\section*{Residual width error from a missing mid-range term}

\subsection*{1. Model and conventions}

Let $\chi(\mathbf r)=1$ on the exposed pattern and $0$ elsewhere. For a Gaussian range $a$, define the averaged density
\begin{equation}
\rho_a(\mathbf r)=\int \chi(\mathbf r')\,\frac{e^{-|\mathbf r-\mathbf r'|^2/a^2}}{\pi a^2}\,d^2r' .
\label{rho}
\end{equation}
The exponent is $r^2/a^2$, without a factor 2. The deposited energy has a forward term of range $\alpha$ and weight 1, a mid-range term of range $\gamma$ and weight $\nu$, and a long-range backscatter term of range $\beta$ and weight $\eta$:
\begin{equation}
E=D\left[\rho_\alpha+\nu\rho_\gamma+\eta\rho_\beta\right].
\label{energy}
\end{equation}
The dose $D$ is scaled so that the forward term equals $D$ deep inside a wide exposed line. Write $\rho_m$ and $\rho_b$ for $\rho_\gamma$ and $\rho_\beta$ at the drawn edge of the line, and $\Delta=\rho_m-\rho_b$.

Common premises:
\begin{enumerate}
\item The printed width is the width of the region $E>E_{\rm th}$ around the line.
\item The line is straight, its drawn width obeys $w\gg\alpha$, and all other pattern edges are many $\alpha$ away.
\item $D$ is the same for all exposure that contributes energy at the line.
\item $\rho_m$ has the same value at both edges, and so has $\rho_b$.
\item $\nu|\Delta|\ll1$ and $\alpha(\nu/\gamma+\eta/\beta)\ll1$.
\end{enumerate}

The dose correction lumps the mid-range weight into the long-range term. It puts the predicted threshold contour on the drawn edge, where the forward term is $D/2$:
\begin{equation}
D\left[\frac12+(\eta+\nu)\rho_b\right]=E_{\rm th}.
\label{dose}
\end{equation}
The claim is
\begin{equation}
\Delta W=W-w=2\sqrt{\pi}\,\alpha\,\nu\,(\rho_m-\rho_b)
\label{result}
\end{equation}
to first order in the small quantities of premise 5. A positive $\Delta W$ means that the exposed line prints too wide.

\subsection*{2. Route A: position of the threshold contour}

\textbf{Forward profile.} Let $x$ be the outward distance from one drawn edge. Near this edge the line acts as a half-plane for the forward term. Integrating (\ref{rho}) along the edge leaves a one-dimensional Gaussian, so
\begin{equation}
\rho_\alpha(x)=\int_x^\infty\frac{e^{-t^2/\alpha^2}}{\sqrt\pi\,\alpha}\,dt
=\frac12\,\mathrm{erfc}\!\left(\frac{x}{\alpha}\right).
\label{profile}
\end{equation}

\textbf{Background.} The slope of $\rho_a$ is a convolution of $\chi$ with the derivative of the Gaussian. Since $0\le\chi\le1$, its magnitude is largest when $\chi$ selects the half-plane on which that derivative has one sign. Hence
\begin{equation}
\left|\frac{\partial\rho_a}{\partial x}\right|\le\frac{1}{\sqrt\pi\,a}.
\label{bound}
\end{equation}
Over a small displacement $\delta$ the forward density changes by $|\delta|/(\sqrt\pi\,\alpha)$ to first order. The weighted background changes by at most $|\delta|(\nu/\gamma+\eta/\beta)/\sqrt\pi$. The ratio is at most $\alpha(\nu/\gamma+\eta/\beta)$, which premise 5 makes small. The background therefore keeps its edge value at leading order.

\textbf{Contour.} Let the true contour lie at $x=\delta$. Then
\begin{equation}
D\left[\frac12\,\mathrm{erfc}\!\left(\frac{\delta}{\alpha}\right)+\nu\rho_m+\eta\rho_b\right]=E_{\rm th}.
\label{contour}
\end{equation}
Insert (\ref{dose}) and divide by $D$. The terms $1/2$ and $\eta\rho_b$ cancel:
\begin{equation}
\frac12\,\mathrm{erf}\!\left(\frac{\delta}{\alpha}\right)=\nu(\rho_m-\rho_b)=\nu\Delta .
\label{erf}
\end{equation}
The dose has dropped out. With $\mathrm{erf}(u)=(2/\sqrt\pi)(u-u^3/3+\dots)$, inversion gives
\begin{equation}
\delta=\sqrt\pi\,\alpha\,\nu\Delta\left[1+\frac{\pi}{3}(\nu\Delta)^2+\dots\right].
\label{delta}
\end{equation}
By premise 4 the other edge moves outward by the same amount. Thus $\Delta W=2\delta$, and the leading term is (\ref{result}).

\subsection*{3. Route B: pattern change in Fourier space}

This route leaves the observation point on the design edge and asks which change of the drawn pattern would restore the threshold there.

\textbf{Transfer functions.} Take a layout uniform along $y$ and symmetric about the line centre $x=0$. The drawn edges are at $x=\pm w/2$. Let $\hat\chi(k)=\int\chi(x)e^{-ikx}dx$, understood as a distribution for an extended layout. Each Gaussian multiplies $\hat\chi$ by $e^{-k^2a^2/4}$. The true and the lumped transfer functions are
\begin{equation}
H(k)=e^{-k^2\alpha^2/4}+\nu e^{-k^2\gamma^2/4}+\eta e^{-k^2\beta^2/4},
\end{equation}
\begin{equation}
H_0(k)=e^{-k^2\alpha^2/4}+(\eta+\nu)e^{-k^2\beta^2/4}.
\end{equation}

\textbf{Excess energy.} The correction makes the energy computed with $H_0$ equal to $E_{\rm th}$ at $x=w/2$. The true energy there exceeds the threshold by
\begin{equation}
\delta E=D\int_{-\infty}^{\infty}\frac{dk}{2\pi}\,\hat\chi(k)\,[H(k)-H_0(k)]\,e^{ikw/2}=D\nu\Delta .
\label{excess}
\end{equation}
The forward term is the same in $H$ and $H_0$ and cancels. The remaining two terms are the mid-range and long-range averages of the pattern.

\textbf{Trial withdrawal.} Pull both drawn edges inward by $b$ at fixed $D$. The removed strips have the transform
\begin{equation}
2\int_{w/2-b}^{w/2}\cos(kx)\,dx=2b\cos\!\left(\frac{kw}{2}\right)+O(b^2).
\end{equation}
At $x=w/2$ the factor $e^{ikw/2}$ contributes through its even part, and $2\cos^2(kw/2)=1+\cos kw$. The energy lost at the design edge is, to first order in $b$,
\begin{equation}
Db\int_{-\infty}^{\infty}\frac{dk}{2\pi}H(k)(1+\cos kw)
=\frac{Db}{\sqrt\pi}\left[\frac{1+e^{-w^2/\alpha^2}}{\alpha}
+\nu\frac{1+e^{-w^2/\gamma^2}}{\gamma}
+\eta\frac{1+e^{-w^2/\beta^2}}{\beta}\right].
\label{loss}
\end{equation}
Since $w\gg\alpha$, the first fraction tends to $1/\alpha$. The other two, relative to it, sum to at most $2\alpha(\nu/\gamma+\eta/\beta)$, small by premise 5. The leading loss is $Db/(\sqrt\pi\,\alpha)$. Setting it equal to (\ref{excess}) gives
\begin{equation}
b=\sqrt\pi\,\alpha\,\nu\Delta .
\label{bias}
\end{equation}
A negative $b$ means that the edges must be moved outward.

\textbf{From bias to width error.} With drawn edges at $\pm(w/2-b)$ the contour lies at $\pm w/2$, a distance $b$ outside the drawn edges. At leading order the mid-range and long-range background is the same for the original and the withdrawn drawing. The forward energy near an edge depends on the distance from that drawn edge and falls monotonically with it. One threshold and one background then fix one distance between contour and drawn edge. For the original drawing the contour therefore lies at $\pm(w/2+b)$, and
\begin{equation}
\Delta W=2b=2\sqrt\pi\,\alpha\,\nu(\rho_m-\rho_b),
\end{equation}
which is (\ref{result}).

\subsection*{4. What each route assumes}

Both routes use premises 1--5 and the dose rule (\ref{dose}).

\textbf{Route A} needs a straight edge over a length of many $\alpha$. The surrounding layout may vary in both directions, provided premises 3 and 4 hold. The route freezes the background near the edge and solves for the contour. Under this freezing, (\ref{erf}) holds without expansion in $\nu\Delta$ as long as $2\nu|\Delta|<1$.

\textbf{Route B} needs a layout uniform along $y$ and symmetric about the line centre; premise 4 then follows from the symmetry. It is linear in the edge shift $b$ from the start, so it requires $|b|\ll\alpha$. It uses no explicit error-function profile. Its last step needs a forward profile that moves with the drawn edge and a background unchanged by the shift.

\subsection*{5. A layout in which the uniform dose follows}

Consider a grating of lines with width $w$ and pitch $p$. Its $n$th density harmonic, after long-range averaging, has an amplitude of at most
\begin{equation}
\frac{2}{n\pi}\,e^{-\pi^2n^2\beta^2/p^2}.
\label{harm}
\end{equation}
For $\beta$ larger than $p$ the long-range density is $\rho_b=w/p$ up to these terms. The rule (\ref{dose}) then assigns one dose to every line, so premise 3 follows from the layout. The mid-range density still varies across the pitch when $\gamma\ll p$.

If line and space are both wide compared with $\gamma$, the mid-range term also sees a half-plane at the edge. Then $\rho_m=1/2$ and
\begin{equation}
\Delta W=\sqrt\pi\,\alpha\,\nu\left(1-\frac{2w}{p}\right).
\label{grating}
\end{equation}
The leading error is positive for $w<p/2$, vanishes at $w=p/2$ and is negative for $w>p/2$.

\subsection*{6. Numbers for a model mask stack}

The model represents 50 kV writing on an EUV mask with a nickel-containing absorber. Its scattering parameters are assumed: $\alpha=$ 25 nm, $\gamma=$ 500 nm, $\beta=$ 9000 nm, $\nu=$ 0.1 and $\eta=$ 0.6. The results below belong to this model.

The pitch is 6000 nm. The bound (\ref{harm}) for $n=1$ is 1.4 × 10⁻¹⁰, so the dose is uniform to that order. The small ratio $\alpha(\nu/\gamma+\eta/\beta)$ is 0.0067.

The last column of the table solves the threshold equation with all three Gaussians, the neighbouring lines and the moving background. It uses neither linearisation nor a frozen background.

\begin{center}
\begin{tabular}{cccccc}
$w$ (nm) & $\rho_b$ & $\rho_m$ & $D/E_{\rm th}$ & $\Delta W$ from (\ref{result}) (nm) & $\Delta W$ solved (nm)\\
\hline
1500 & 0.250 & 0.500 & 1.48 & 2.22 & 2.21\\
4500 & 0.750 & 0.500 & 0.976 & −2.22 & −2.21
\end{tabular}
\end{center}

In both rows the two width errors agree within 1 percent. Most of the difference comes from the mid-range slope. At an edge whose line and space are wide compared with $\gamma$, that slope is $-1/(\sqrt\pi\,\gamma)$, while the long-range density is flat in this grating. To first order in $\delta$,
\begin{equation}
\frac{\delta}{\sqrt\pi}\left(\frac1\alpha+\frac\nu\gamma\right)=\nu\Delta,
\qquad
\Delta W=\frac{2\sqrt\pi\,\alpha\,\nu\Delta}{1+\nu\alpha/\gamma}.
\label{slope}
\end{equation}
For the narrower line this gives 2.20 nm.

The drawn width $w$ is varied in the figure at the fixed pitch of 6000 nm, with the scattering parameters of the model and the dose set by (\ref{dose}) for each width. The solved width error and the first-order result (\ref{result}) nearly coincide and change sign at $w=p/2$. The wide-line form (\ref{grating}) follows them in the middle of the range but overestimates the magnitude of the error where the line or the space is no longer wide compared with $\gamma$.

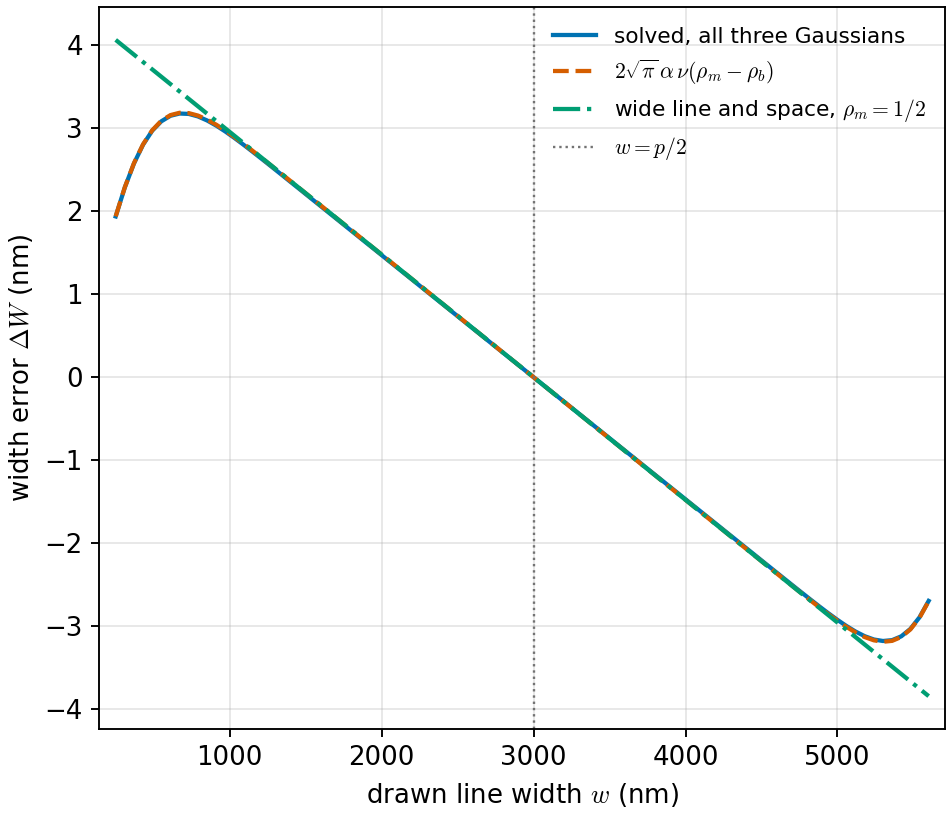

\subsection*{7. Two uses of the result}

\textbf{Density tolerance.} A permitted width error of magnitude $\tau$ limits the density difference to
\begin{equation}
|\rho_m-\rho_b|\le\frac{\tau}{2\sqrt\pi\,\alpha\,\nu}.
\end{equation}
For $\tau=$ 1 nm the limit in the model is 0.113. Both gratings in the table exceed it.

\textbf{Dose that removes the error.} In the grating all line edges are equivalent by symmetry. A common dose $D'$ that satisfies the true edge condition puts every contour on its drawn edge:
\begin{equation}
\frac{D'}{D}=\frac{1/2+(\eta+\nu)\rho_b}{1/2+\nu\rho_m+\eta\rho_b}.
\end{equation}
For the narrower line the ratio is 0.964; for the wider line it is 1.02. The dose must fall where $\rho_m>\rho_b$ and rise where $\rho_m<\rho_b$.